Shrinkage of a hollow Kirkendall shell: a NiO particle

A hollow sphere has more surface than a solid sphere containing the same volume of the same material, since its outer radius is larger and the void adds an inner surface. Diffusion through its wall can therefore lower the surface energy by filling the void. This page derives the shrinkage rate and the lifetime of the void for an oxide shell.

1. Premises and symbols

The shell is a sphere of NiO with inner radius rᵢ and outer radius rₒ. The following is assumed.

(a) The surface energy γ is isotropic and equal on both surfaces. Elastic energy is left out.
(b) The void is empty and the surroundings are inert, so neither surface exchanges matter with a gas.
(c) Vacancies form and vanish at the two surfaces, in pairs of one nickel and one oxygen vacancy. Both surfaces stay in local equilibrium with the lattice beside them. A vacant site keeps its volume.
(d) Vacancies are dilute. Nickel vacancies of charge −2e, balanced by holes, far outnumber oxygen vacancies. Nickel vacancies and holes are so mobile that their electrochemical potentials are uniform.
(e) Oxygen vacancies diffuse through the wall with a constant coefficient Dᵥ, and their profile is quasi-steady: it adjusts much faster than the radii change.

Ω is the volume per formula unit, k_B Boltzmann's constant and T the temperature. X denotes the fraction of oxygen sites that are vacant, X_N that of nickel sites, and φ the electric potential.

Premise (d) removes the electric field from the problem. It makes k_B T ln X_N − 2eφ and k_B T ln p + eφ uniform, where p is the number of holes per formula unit. Neutrality gives p = 2X_N. Subtracting the first expression from the second leaves 3eφ plus a constant, so φ is uniform, and hence X_N is uniform too. Oxygen vacancies then follow Fick's law without drift.

2. Vacancies at a curved surface

To create a vacancy pair, one formula unit is moved from lattice sites to a surface, where it adds the volume Ω of solid. A sphere of radius r has dA/dV = 8πr/(4πr²) = 2/r. The surface energy therefore changes by

outer surface: +2γΩ/rₒ, because the solid grows outwards;
inner surface: −2γΩ/rᵢ, because the void becomes smaller.

Let G be the free energy of pair formation at a flat surface, without the mixing term. Equilibrium requires

G + k_B T ln(X_N X) + (change of surface energy) = 0.

At a flat surface this gives X = X₀ = exp(−G/k_B T)/X_N. With the capillary length

ℓ = 2γΩ/(k_B T)

and uniform X_N, the curved surfaces have

X(rᵢ) = X₀ exp(ℓ/rᵢ), X(rₒ) = X₀ exp(−ℓ/rₒ).

For ℓ ≪ rᵢ, to first order in ℓ,

X(rᵢ) = X₀(1 + ℓ/rᵢ), X(rₒ) = X₀(1 − ℓ/rₒ).

The difference across the wall is

ΔX = X(rᵢ) − X(rₒ) = X₀ℓ(1/rᵢ + 1/rₒ) = X₀ℓ(rₒ + rᵢ)/(rᵢrₒ).

It is positive, so vacancies flow outwards and oxygen flows inwards.

3. Current through the wall

In the quasi-steady state d(r² dX/dr)/dr = 0. The solution with the required boundary values is

X(r) = X(rₒ) + ΔX · rᵢ(rₒ − r)/[r(rₒ − rᵢ)].

There are 1/Ω oxygen sites per volume. The number of oxygen vacancies crossing a sphere of radius r outwards per unit time is

I = −4πr²(Dᵥ/Ω) dX/dr = 4π(Dᵥ/Ω) ΔX rᵢrₒ/(rₒ − rᵢ).

Inserting ΔX and writing D = DᵥX₀ gives

I = (4πDℓ/Ω)(rₒ + rᵢ)/(rₒ − rᵢ).

An equal number of nickel vacancies accompanies them, since pairs are created at one surface and removed at the other. Under premise (d) this needs no appreciable gradient of X_N.

4. Motion of the two surfaces

Each pair emitted at the inner surface reduces the void volume by Ω:

4πrᵢ² drᵢ/dt = −ΩI.

Hence

drᵢ/dt = −(2γΩD/k_B T)(rₒ + rᵢ)/[(rₒ − rᵢ)rᵢ²].

Each pair removed at the outer surface reduces the volume inside that surface by Ω, so 4πrₒ² drₒ/dt = −ΩI as well. Subtracting the two balances shows that

rₒ³ − rᵢ³ = S³ = constant.

This is conservation of the solid volume, and S is the radius of the solid sphere left after collapse.

5. Lifetime of the void

Let Rᵢ and Rₒ be the initial radii. The lifetime t_c is defined here by continuing the first-order law to rᵢ = 0:

t_c = (1/ℓD) ∫ rᵢ²(rₒ − rᵢ)/(rₒ + rᵢ) drᵢ, from 0 to Rᵢ.

Small void. If Rᵢ ≪ Rₒ, the ratio (rₒ − rᵢ)/(rₒ + rᵢ) tends to 1 throughout the shrinkage, and

t_s = Rᵢ³/(3ℓD) = k_B T Rᵢ³/(6γΩD).

Any wall thickness. Use u = rᵢ/rₒ as the variable. Volume conservation gives rᵢ³ = S³u³/(1 − u³), so that

rᵢ² drᵢ = S³u² du/(1 − u³)².

With q = 1 + u + u² and 1 − u³ = (1 − u)q, the integral becomes

t_c = (S³/ℓD) ∫ u²/[(1 − u²)q²] du, from 0 to u₀ = Rᵢ/Rₒ.

Partial fractions turn the integrand into

1/[18(1 − u)] + 1/[2(1 + u)] + (1 − 4u)/(9q) − (u + 2)/(3q²).

The last two terms combine to −2(2u + 1)/(9q) − (1 − u²)/(3q²). The first of these is the derivative of −(2/9) ln q, the second that of −u/(3q). The integral from 0 to u is therefore

g(u) = ½ ln(1 + u) − (1/18) ln(1 − u) − (2/9) ln(1 + u + u²) − u/[3(1 + u + u²)].

Since S³ = Rᵢ³(1 − u₀³)/u₀³, the lifetime is

t_c = [k_B T Rᵢ³/(6γΩD)] f(u₀), with f(u) = 3(1 − u³)g(u)/u³.

Three consequences follow.

• For u → 0, g(u)/u³ → 1/3 and f → 1, which recovers the small-void result.
• For u₀ > 0, f(u₀) < 1, because (rₒ − rᵢ)/(rₒ + rᵢ) < 1 in the original integral. For the same initial void radius, a finite shell collapses sooner than the small-void formula says.
• The lifetime scales as the cube of size when T, γ, Ω, D and the ratio Rᵢ/Rₒ are fixed. Doubling both radii multiplies it by 8. Changing Rᵢ alone also changes f.

The lifetime ratio t_c/t_s = f(u₀) falls steadily from the small-void value 1 towards 0 as the wall becomes thinner relative to the particle. It is plotted against u₀ = Rᵢ/Rₒ from the first-order law, with Rᵢ, T, γ, Ω and D the same in both lifetimes. Even at u₀ = 1/5 the ratio is only 0.74, so the small-void formula needs a void much smaller than the particle.

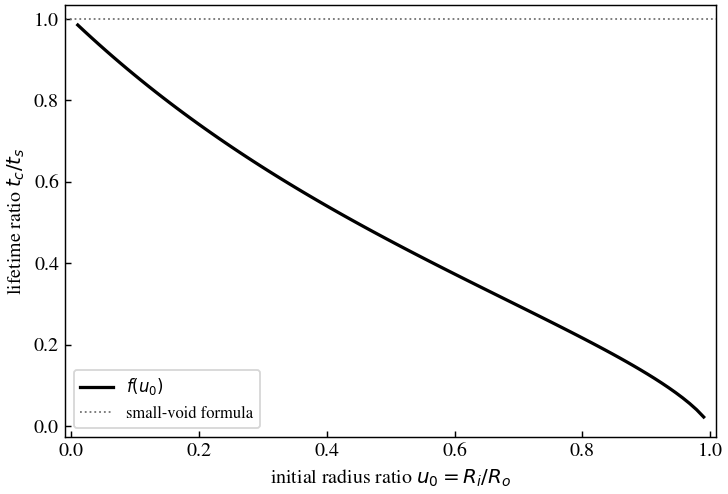

6. Effect of the first-order step

Near collapse rᵢ is no longer large compared with ℓ. Keeping the exponentials of section 2 replaces ℓ/rᵢ + ℓ/rₒ by exp(ℓ/rᵢ) − exp(−ℓ/rₒ). Set x = ℓ/rᵢ and y = ℓ/rₒ, with x > y > 0. Then

eˣ − e⁻ʸ − (x + y) = Σ [xⁿ − (−y)ⁿ]/n!, summed over n ≥ 2,

and every term is positive. The exponential law thus drives a faster collapse, and t_c is an upper bound on its lifetime

t_e = (1/D) ∫ rᵢ(rₒ − rᵢ)/{rₒ[exp(ℓ/rᵢ) − exp(−ℓ/rₒ)]} drᵢ, from 0 to Rᵢ.

7. Numerical illustration: a hollow NiO particle

Take Rᵢ = 30 nm, Rₒ = 60 nm and T = 1400 K. The compiled lattice constant of rock-salt NiO is a = 4.171 Å (Liu 2019, temperature not stated), used here without thermal expansion. The cubic cell holds 4 formula units, so Ω = a³/4 = 18.1 Å³.

The other parameters are assumed: γ = 1 J/m², Dᵥ = 10⁻⁸ cm²/s and X₀ = 10⁻⁷. The times below are therefore those of a model particle.

Capillary length: ℓ = 1.88 nm, so initially ℓ/Rᵢ = 0.0626.
Transport product: D = DᵥX₀ = 1.00 × 10⁻¹⁵ cm²/s.
Small-void estimate: t_s = 4.79 × 10⁴ s.
Shell factor: u₀ = 0.500 and f(u₀) = 0.455.
Lifetime: t_c = t_s f(u₀) = 2.18 × 10⁴ s.
Radius of the final solid sphere: S = 57.4 nm.

Numerical integration with the exponentials gives t_e = 2.10 × 10⁴ s, which is 3.6 percent below t_c. The diffusion time Rₒ²/Dᵥ = 0.00360 s is less than a millionth of t_c, in line with the quasi-steady premise.

For this model particle, the finite wall shortens the collapse from 4.79 × 10⁴ s to 2.18 × 10⁴ s.